\section*{Appendix: The stationary Br/BrO ratio in the odd-oxygen budget}

\subsection*{Where the assumption enters}

Let odd oxygen be $[\mathrm{O}_x]=[\mathrm{O}]+[\mathrm{O_3}]$, with BrO not counted. The bromine scheme is
\begin{equation}
\begin{array}{ll}
\mathrm{Br}+\mathrm{O_3}\to\mathrm{BrO}+\mathrm{O_2} & (k_a),\\
\mathrm{BrO}+\mathrm{O}\to\mathrm{Br}+\mathrm{O_2} & (k_b),\\
\mathrm{BrO}+h\nu\to\mathrm{Br}+\mathrm{O} & (J).
\end{array}
\end{equation}
Write $a=k_a[\mathrm{O_3}]$, $b=k_b[\mathrm{O}]$ and $s=J+b$. The three steps change $[\mathrm{O}_x]$ by $-1$, $-1$ and $+1$, so the net loss rate is
\begin{equation}
L=a[\mathrm{Br}]+b[\mathrm{BrO}]-J[\mathrm{BrO}].
\end{equation}
Since $d[\mathrm{BrO}]/dt=a[\mathrm{Br}]-s[\mathrm{BrO}]$, this is
\begin{equation}
L=2b[\mathrm{BrO}]+\frac{d[\mathrm{BrO}]}{dt}.
\end{equation}
The assumption $d[\mathrm{BrO}]/dt=0$ gives $[\mathrm{BrO}]/[\mathrm{Br}]=a/s$ and $L=2b[\mathrm{BrO}]$. A fraction $\varphi=b/s$ of turnovers then destroys odd oxygen; photolysis makes the rest null.

Let photolysis of $\mathrm{O_2}$ (rate constant $J_1$) produce two O atoms, and let $\mathrm{O}+\mathrm{O_3}\to2\mathrm{O_2}$ have rate constant $k_4$. If $[\mathrm{O}_x]$ and every ratio $[\mathrm{XO}]/[\mathrm{X}]$ are stationary at constant family totals, halving the budget gives
\begin{equation}
J_1[\mathrm{O_2}]=k_4[\mathrm{O}][\mathrm{O_3}]+\sum_{\mathrm{X}}k_b^{\mathrm{X}}[\mathrm{XO}][\mathrm{O}].
\end{equation}

\subsection*{The first correction}

Now let sunlight vary, with $a$ and $B=[\mathrm{Br}]+[\mathrm{BrO}]$ constant. Define $\tau=1/(a+s)$ and the instantaneous stationary value $y=aB\tau$. The rate equation becomes
\begin{equation}
[\mathrm{BrO}]=y-\tau\frac{d[\mathrm{BrO}]}{dt}.
\end{equation}
Let $J$ and $[\mathrm{O}]$ both fall as $e^{-t/T}$, and let the initial transient have decayed. Each time derivative of $y$ brings a factor $1/T$. To first order in $1/T$, therefore, $[\mathrm{BrO}]=y-\tau\,dy/dt$ and
\begin{equation}
L=2by+(1-2b\tau)\frac{dy}{dt}.
\end{equation}
With $ds/dt=-s/T$, differentiation gives $dy/dt=y\,s\tau/T$. The relative correction to the stationary loss $2by$ is
\begin{equation}
\delta=\frac{\tau}{T}\left(\frac{1}{2\varphi}-s\tau\right).
\end{equation}
The null branch thus enters through $1/(2\varphi)$: the smaller the productive fraction, the larger this term. For rising sunlight, $ds/dt=+s/T$, and $\delta$ changes sign.

\subsection*{Size in a lower-stratospheric model}

Take the assumed values $a=$ 2 s$^{-1}$, $J=$ 0.04 s$^{-1}$, $b=$ 0.050 ks$^{-1}$ and $T=$ 10000 s for an afternoon. They give $\tau=$ 0.490 s and $\varphi=$ 0.125\%. The lag lowers $[\mathrm{BrO}]$ by 0.962 parts per million relative to $y$, whereas the odd-oxygen loss rises by
\begin{equation}
\delta=1.96\,\%.
\end{equation}

The difference comes from storage. As photolysis weakens, $[\mathrm{BrO}]$ grows and holds oxygen taken from ozone. If BrO is counted as odd oxygen, the first and third steps conserve the enlarged family and the second removes two members. Its loss rate is $2b[\mathrm{BrO}]$ without the stationary assumption, and replacing $[\mathrm{BrO}]$ by $y$ then leaves the lag error alone, $-s\tau^2/T$ to first order.

$b$ is varied in the figure, with $a=$ 2 s$^{-1}$, $J=$ 0.04 s$^{-1}$ and $T=$ 10000 s held fixed; the curves show the size of the first-order correction to the stationary loss rate for the two definitions of odd oxygen. With BrO not counted, the correction grows steeply as $b$ falls and photolysis makes more of the turnovers null. With BrO counted, it stays nearly constant and far smaller throughout the range.

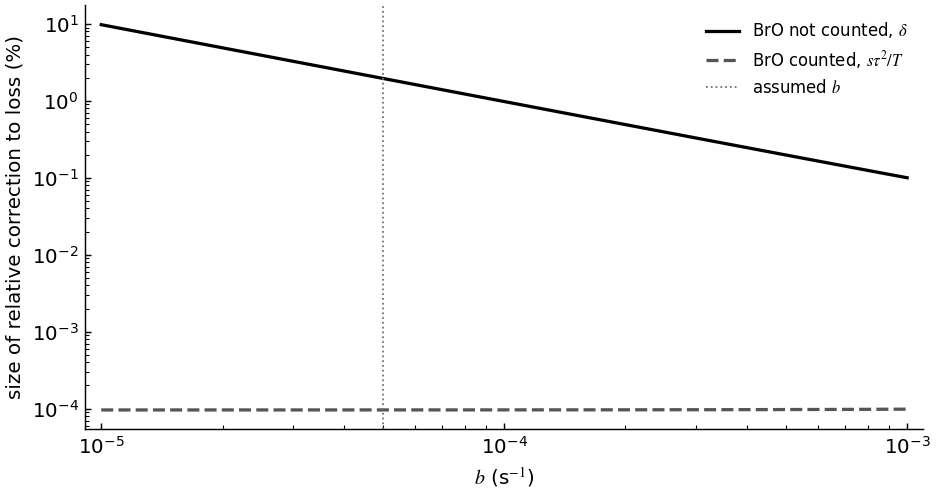

